# Gate-voltage relation of a one-subband sheet: the one-face mistake

## Premises

A wide sheet lies between two identical gates at voltage $V_G$, with source and drain grounded. Each face has insulator capacitance $c=\varepsilon_r\varepsilon_0/t_i$ per area. Edges, holes, traps and fixed charge are omitted. The **total** electron density per sheet area is $n$, and $q>0$ is the elementary charge.

Electrons occupy one parabolic, spin-degenerate subband in one valley, with density of states $D=m/(\pi\hbar^2)$. Its edge $E_0$ follows the sheet potential rigidly. With Fermi level $E_F$ and insulator voltage drop $V_i$,

$$V_G-V_0=V_i+\frac{E_F-E_0}{q},\tag{1}$$

where the constant $V_0$ absorbs work functions and confinement energy.

## The wrong attempt

**This attempt contains a faulty line, and its result is wrong.** Integrating the Fermi–Dirac distribution gives

$$n=DkT\ln\left(1+e^{(E_F-E_0)/kT}\right).$$

Inverting, with $u=n/(DkT)$,

$$E_F-E_0=kT\ln(e^u-1).\tag{2}$$

Take the insulator drop as

$$V_i=qn/c.\tag{3}$$

Substitution into (1) yields

$$V_G-V_0=\frac{qn}{c}+\frac{kT}{q}\ln(e^u-1).\qquad\textbf{(wrong)}$$

## The symptom

Count the charges. Each gate holds $cV_i$, which by (3) equals $qn$. The two gates then hold $2qn$ against the sheet's $-qn$: the structure is not neutral.

A subthreshold check misses this, because the insulator term vanishes as $n\to0$.

## The faulty line

Line (3) puts the whole sheet charge across one face. By symmetry, each face receives half the electric flux.

## The mended derivation

Gauss's law gives $2cV_i=qn$. Thus $V_i=qn/C$, with **total** insulator capacitance $C=2c$. Equations (1) and (2) now give

$$\boxed{V_G-V_0=\frac{qn}{C}+\frac{kT}{q}\ln\left(e^{n/(DkT)}-1\right)}$$

**Subthreshold.** For $u\ll1$ and $qn/C\ll kT/q$, the right side reduces to $(kT/q)\ln u$, so

$$n\simeq DkT\,e^{q(V_G-V_0)/kT}.$$

This is the ideal exponential law, with swing $(kT/q)\ln10$.

**Degenerate sheet.** For $u\gg1$ the logarithm approaches $u$. With the quantum capacitance $C_q=q^2D$,

$$qn\simeq\frac{CC_q}{C+C_q}(V_G-V_0).$$

Between these limits, differentiation gives the intrinsic gate capacitance $C_G=q\,dn/dV_G$:

$$\frac1{C_G}=\frac1C+\frac1{C_q(1-e^{-u})}.$$

## Size of the error

Model a 5 nm InGaAs sheet at 300 K with an assumed mass $m$ of 0.05 electron masses and an assumed insulator of thickness 4 nm and relative permittivity 16. The results belong to this model.

Then $c$ = 3.54 µF/cm², $C$ = 7.08 µF/cm² and $C_q$ = 3.35 µF/cm². Solving both relations numerically gives:

| $V_G-V_0$ (V) | Correct $n$ (cm⁻²) | Wrong $n$ (cm⁻²) | Error (%) |
|---|---|---|---|
| −0.2 | 2.36 × 10⁸ | 2.36 × 10⁸ | −0.021 |
| 0 | 3.07 × 10¹¹ | 2.64 × 10¹¹ | −14 |
| 0.5 | 7.09 × 10¹² | 5.37 × 10¹² | −24 |

In the last row the correct $E_F-E_0$ is 0.340 eV. For hard walls a distance $t$ apart, the second subband lies $3\pi^2\hbar^2/(2mt^2)$ = 0.902 eV above the first, consistent with the one-subband premise.

Both relations have a limiting swing of 59.5 mV per decade. The degenerate capacitance, however, comes out as 1.72 µF/cm² instead of 2.27 µF/cm². The ratio is

$$\frac{C_G^{\text{wrong}}}{C_G}=\frac{C+C_q}{C+2C_q},$$

here 0.757. It exceeds one half because the series quantum capacitance is unaffected by the slip.

The plot below shows $n$ against $V_G-V_0$ from both relations for this sheet at 300 K. The curves coincide in subthreshold, where the insulator term is negligible, and separate as the sheet fills. In the degenerate regime both become straight lines, the wrong one with 0.757 times the correct slope.

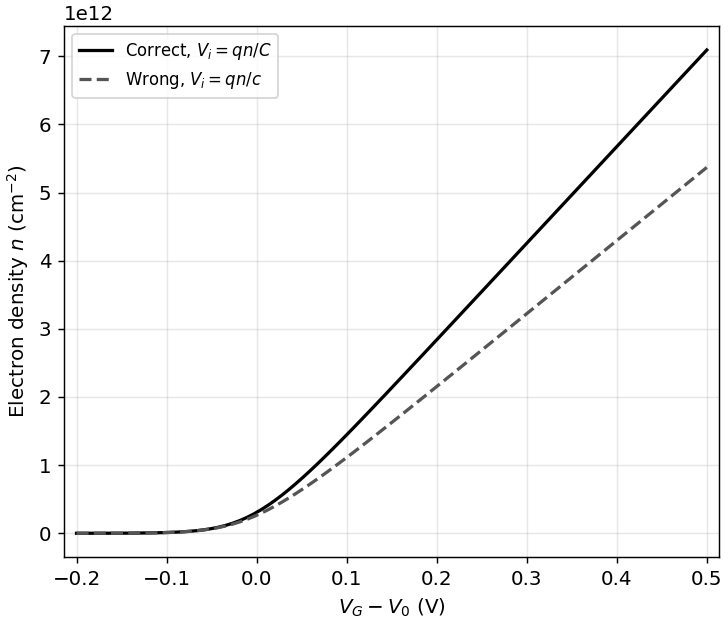

At fixed density, the wrong relation overstates the gate voltage by $qn/C$, which is 160 mV at the correct density of the last row.